# First-photon range walk for a Gaussian return

Dear colleague,

If your nanowire records one event per laser pulse, and that event is the earliest one, the mean recorded time lies before the centre of the return. For a Gaussian distribution of switching times with standard deviation $s$ and a small mean photon number $\mu$, the shifts in time and range are

$$
\Delta t=-\frac{\mu s}{2\sqrt{\pi}}+O(\mu^3),\qquad
\Delta z=-\frac{c\,\mu s}{4\sqrt{\pi}}+O(\mu^3).
$$

The derivation below also bounds the remainder and identifies which part of the timing width belongs in $s$.

## 1. Premises and conventions

**Photon number.** Call a photon a candidate if it would switch the wire when it came alone. The number $N$ of candidates per pulse is Poisson distributed with mean $\mu>0$. Detection efficiency is thus already contained in $\mu$. Background light and dark counts are absent.

**Switching times.** Candidate $i$ would switch the wire at time $T_i$, the sum of its arrival time and its own latency in the wire. Given $N$, the $T_i$ are independent and Gaussian, with mean $t_0$ and standard deviation $s$. In particular, one candidate does not alter the latency of another.

**Selection.** The wire is ready before each pulse. The earliest switching time $T=\min_i T_i$ produces the event, and the other candidates of that pulse produce none. Candidates of different pulses do not mix.

**Averaging.** Pulses without an event contribute no time. The quantity of interest is therefore the conditional mean $E[T\mid N\ge 1]$, to which the average over recorded events converges for many independent, identical pulses.

**Range.** Source and detector are at the same place and the light travels in vacuum. Constant delays have been subtracted, so a target at distance $z_0$ has $t_0=2z_0/c$. A negative shift means that the target appears too close.

I use the scaled time $x=(t-t_0)/s$ and the standard normal density and distribution function

$$
\varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}},\qquad
\Phi(x)=\int_{-\infty}^{x}\varphi(u)\,du .
$$

## 2. Distribution of the first event

Consider the probability that no candidate has switched the wire by the scaled time $x$. With $n$ candidates present, independence gives $[1-\Phi(x)]^n$. For $n=0$ this equals 1, as it should. Averaging over the Poisson distribution gives

$$
S(x)=\sum_{n=0}^{\infty}e^{-\mu}\frac{\mu^n}{n!}\,[1-\Phi(x)]^n
=e^{-\mu}e^{\mu[1-\Phi(x)]}=e^{-\mu\Phi(x)} .
$$

The first event falls between $x$ and $x+dx$ with probability $-S'(x)\,dx=\mu\varphi(x)e^{-\mu\Phi(x)}dx$. The probability that the pulse produces an event at all is

$$
P=1-S(\infty)=1-e^{-\mu}.
$$

Division by $P$ gives the density of the scaled first-event time, conditional on an event:

$$
p(x)=\frac{\mu\,\varphi(x)\,e^{-\mu\Phi(x)}}{1-e^{-\mu}} .
$$

The factor $e^{-\mu\Phi(x)}$ decreases with $x$. It gives less weight to late times because a late candidate is recorded only if no earlier one has taken its place.

## 3. The mean as an integral of one sign

Let $m(\mu)=\int x\,p(x)\,dx$ be the conditional mean in units of $s$, so that $\Delta t=s\,m(\mu)$. Since $x\varphi(x)=-\varphi'(x)$, integration by parts gives

$$
\int_{-\infty}^{\infty}x\varphi\,e^{-\mu\Phi}dx
=\Big[-\varphi\,e^{-\mu\Phi}\Big]_{-\infty}^{\infty}
+\int_{-\infty}^{\infty}\varphi\,\frac{d}{dx}e^{-\mu\Phi}\,dx
=-\mu\int_{-\infty}^{\infty}\varphi^2e^{-\mu\Phi}dx .
$$

The boundary term vanishes because $\varphi$ vanishes at both ends and the exponential stays between $e^{-\mu}$ and 1. Hence

$$
m(\mu)=-\frac{\mu^2}{1-e^{-\mu}}\int_{-\infty}^{\infty}\varphi(x)^2e^{-\mu\Phi(x)}dx .
$$

Every factor after the minus sign is positive. The mean is therefore early for every $\mu>0$.

The symmetry of the Gaussian simplifies this further. Write $\Phi(x)=\tfrac12+G(x)$, where $G(-x)=-G(x)$ and $|G|\le\tfrac12$. The constant $\tfrac12$ contributes a factor $e^{-\mu/2}$, and

$$
\frac{e^{-\mu/2}}{1-e^{-\mu}}=\frac{1}{e^{\mu/2}-e^{-\mu/2}}=\frac{1}{2\sinh(\mu/2)} .
$$

In the remaining integral, $\varphi^2$ is even. Of $e^{-\mu G}=\cosh(\mu G)-\sinh(\mu G)$, the second part is odd in $x$ and integrates to zero. This leaves

$$
m(\mu)=-\frac{\mu^2}{2\sinh(\mu/2)}
\int_{-\infty}^{\infty}\varphi(x)^2\cosh[\mu G(x)]\,dx .
$$

The integral is even in $\mu$ and its prefactor is odd. The expansion of $m$ thus contains odd powers alone, and the term in $\mu^2$ is absent.

## 4. The leading term and its error bounds

At small $\mu$ the prefactor tends to $\mu$ and the hyperbolic cosine to 1. The integral that remains is

$$
\int_{-\infty}^{\infty}\varphi(x)^2dx
=\frac{1}{2\pi}\int_{-\infty}^{\infty}e^{-x^2}dx
=\frac{1}{2\sqrt{\pi}} .
$$

To control the remainder, set $y=\mu/2$ and define the ratio of the full shift to its leading term,

$$
\rho(\mu)=\frac{m(\mu)}{-\mu/(2\sqrt{\pi})}
=\frac{y}{\sinh y}\;2\sqrt{\pi}\int_{-\infty}^{\infty}\varphi^2\cosh(\mu G)\,dx .
$$

Because $|G|\le\tfrac12$, the hyperbolic cosine lies between 1 and $\cosh y$. Since $2\sqrt{\pi}\,\varphi^2$ integrates to 1, it follows that

$$
\frac{y}{\sinh y}\le\rho(\mu)\le y\coth y .
$$

Both sides can be replaced by polynomials.

- **Lower side.** In the series of $(1-y^2/6)\sinh y/y$, the constant term is 1. For $k\ge1$ the coefficient of $y^{2k}$ is $[1-2k(2k+1)/6]/(2k+1)!$, which is zero for $k=1$ and negative for $k\ge2$. The product is thus at most 1, and $y/\sinh y\ge1-y^2/6$.
- **Upper side.** In the series of $(1+y^2/3)\sinh y-y\cosh y$, the coefficient of $y^{2k+1}$ is $2k(2k-2)/[3(2k+1)!]$, which is nonnegative for every $k\ge0$. Hence $y\coth y\le1+y^2/3$.

With $y=\mu/2$ these inequalities become

$$
1-\frac{\mu^2}{24}\le\rho(\mu)\le1+\frac{\mu^2}{12} .
$$

The relative error of the leading term is therefore of order $\mu^2$, and its absolute error is of order $\mu^3$. Restoring the unit of time gives

$$
\boxed{\;\Delta t=E[T\mid N\ge1]-t_0=-\frac{\mu s}{2\sqrt{\pi}}+O(\mu^3)\;}
$$

## 5. The next term

The bounds leave open whether the leading term is slightly too large or too small. The next coefficient settles this for sufficiently small $\mu$.

Let $Y$ be Gaussian with mean zero and variance $\tfrac12$. Its density is $e^{-x^2}/\sqrt{\pi}=2\sqrt{\pi}\,\varphi(x)^2$, so

$$
\rho(\mu)=\frac{y}{\sinh y}\,E\big[\cosh(\mu G(Y))\big]
=\Big(1-\frac{\mu^2}{24}\Big)\Big(1+\frac{\mu^2}{2}E[G(Y)^2]\Big)+O(\mu^4).
$$

The expansion may be taken inside the average because $G$ is bounded.

For $E[G(Y)^2]$, introduce two standard normal variables $U$ and $V$, independent of each other and of $Y$. Then $\Phi(Y)^2$ is the probability, at given $Y$, that both $U-Y$ and $V-Y$ are at most zero. These two differences are jointly Gaussian with variance $\tfrac32$ and covariance $\tfrac12$, hence with correlation $\tfrac13$. Sheppard's theorem for two zero-mean jointly Gaussian variables with correlation $r_c$ gives the probability $\tfrac14+\arcsin(r_c)/(2\pi)$ that both are at most zero. Therefore

$$
E[\Phi(Y)^2]=\frac14+\frac{\arcsin(1/3)}{2\pi} .
$$

By symmetry $E[\Phi(Y)]=\tfrac12$, and so

$$
E[G(Y)^2]=E[\Phi(Y)^2]-E[\Phi(Y)]+\frac14=\frac{\arcsin(1/3)}{2\pi} .
$$

Inserting this yields

$$
\rho(\mu)=1-\kappa\mu^2+O(\mu^4),\qquad
\kappa=\frac1{24}-\frac{\arcsin(1/3)}{4\pi},
$$

with $\kappa=$ 0.0146. Since $\kappa$ is positive, the leading term slightly overstates the size of the walk when $\mu$ is small enough for the $\mu^2$ correction to dominate the remainder of $\rho$.

## 6. The same coefficient from photon pairs

A second route shows where the linear term comes from. A pulse with one candidate has no shift on average. The probability of two candidates, given an event, is

$$
P(N=2\mid N\ge1)=\frac{\mu^2e^{-\mu}}{2(1-e^{-\mu})}=\frac{\mu}{2}+O(\mu^2).
$$

For two candidates, $\min(T_1,T_2)=\tfrac12(T_1+T_2)-\tfrac12|T_1-T_2|$. The difference $T_1-T_2$ is Gaussian with mean zero and standard deviation $\sqrt2\,s$. The mean absolute value of such a variable is $\sqrt{2/\pi}$ times its standard deviation, which gives

$$
E[\min(T_1,T_2)]-t_0=-\frac12\sqrt{\frac2\pi}\,\sqrt2\,s=-\frac{s}{\sqrt{\pi}} .
$$

For $n\ge3$ candidates, the size of the mean shift is at most $n\,E|T_1-t_0|$, because the minimum is one of the $n$ times. After weighting with the conditional Poisson probabilities, these terms sum to $O(\mu^2)$. The linear term is thus $(\mu/2)(-s/\sqrt{\pi})=-\mu s/(2\sqrt{\pi})$, in agreement with Section 4. It is the work of pulses in which two candidates compete.

## 7. Which timing width belongs in $s$

The selection acts on switching times. Arrival-time spread and the latency of each candidate therefore enter $s$. If they are independent Gaussian contributions, their variances add.

Timing noise added after the wire has switched has a different effect. Let the recorded time be $T_{\rm rec}=T+R$, where $R$ is independent of the candidates and has mean zero and standard deviation $r$. Then

$$
E[T_{\rm rec}\mid N\ge1]=E[T\mid N\ge1] .
$$

Readout noise broadens the histogram but leaves the walk unchanged. In the limit $\mu\to0$, the ratio $p(x)/\varphi(x)=\mu e^{-\mu\Phi(x)}/(1-e^{-\mu})$ tends to 1 uniformly in $x$. The recorded histogram then has variance

$$
\sigma_{\rm rec}^2=s^2+r^2 .
$$

The width to insert is accordingly $s=\sqrt{\sigma_{\rm rec}^2-r^2}$. Using $\sigma_{\rm rec}$ instead would multiply the predicted walk by $\sqrt{1+r^2/s^2}$.

If the switching-time width is stated as a full width at half maximum $W$, the condition $e^{-(W/2)^2/(2s^2)}=\tfrac12$ gives $s=W/(2\sqrt{2\ln2})$.

## 8. From time to range

Light covers the distance twice, so the apparent range is $z=ct/2$ and its shift is $\Delta z=c\,\Delta t/2$:

$$
\boxed{\;\Delta z=-\frac{c\,\mu s}{4\sqrt{\pi}}+O(\mu^3)\;}
$$

In terms of the full width at half maximum, the leading term is $-c\mu W/(8\sqrt{2\pi\ln2})$.

Two patches $a$ and $b$ at the same distance, with equal $s$ but different photon numbers, acquire an apparent depth difference

$$
z_b-z_a=-\frac{c\,s}{4\sqrt{\pi}}(\mu_b-\mu_a)
$$

to leading order. The patch that returns more photons appears closer.

The photon number follows from the event probability of Section 2 as $\mu=-\ln(1-P)$. To leading order, the corrected range is therefore

$$
z_0=z_{\rm app}-\frac{c\,s}{4\sqrt{\pi}}\ln(1-P),
$$

where $z_{\rm app}$ is the range computed from the mean recorded time. The logarithm is negative, so the correction moves the target away from the detector.

## 9. Numerical illustration

Take a model superconducting nanowire whose switching-time response to the return is Gaussian with a standard deviation of $s=$ 50 ps, arrival spread and latency included. Let the mean candidate number be $\mu=$ 0.05. The probability of an event per pulse is then $P=$ 0.0488.

The leading terms give a mean time that is early by 0.705 ps and a range that is short by 0.106 mm. To more figures, this range walk is 0.105712 mm, while numerical integration of the full expression in Section 3 gives 0.105708 mm. The leading term is the larger of the two, as the positive sign of $\kappa$ requires at this small $\mu$. To correct the mean range in this model, add 0.106 mm to it.

The leading term and the full range walk nearly coincide at small $\mu$ and separate as $\mu$ grows, with the straight line of the leading term increasingly overstating the walk. The plot shows the size of both against the mean candidate number, with $s$ held at 50 ps.

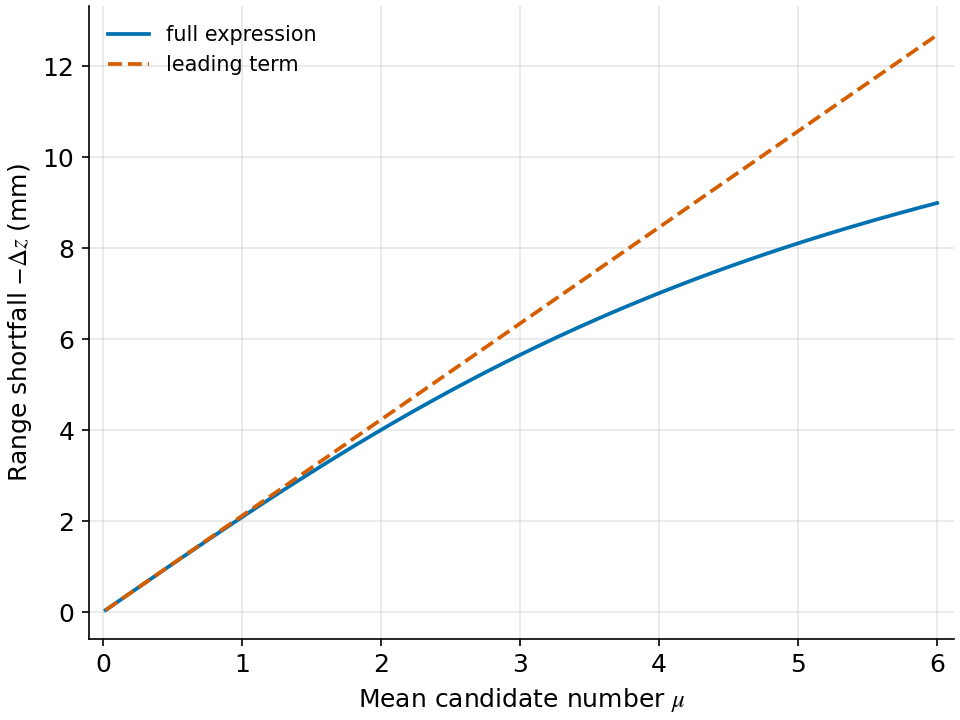

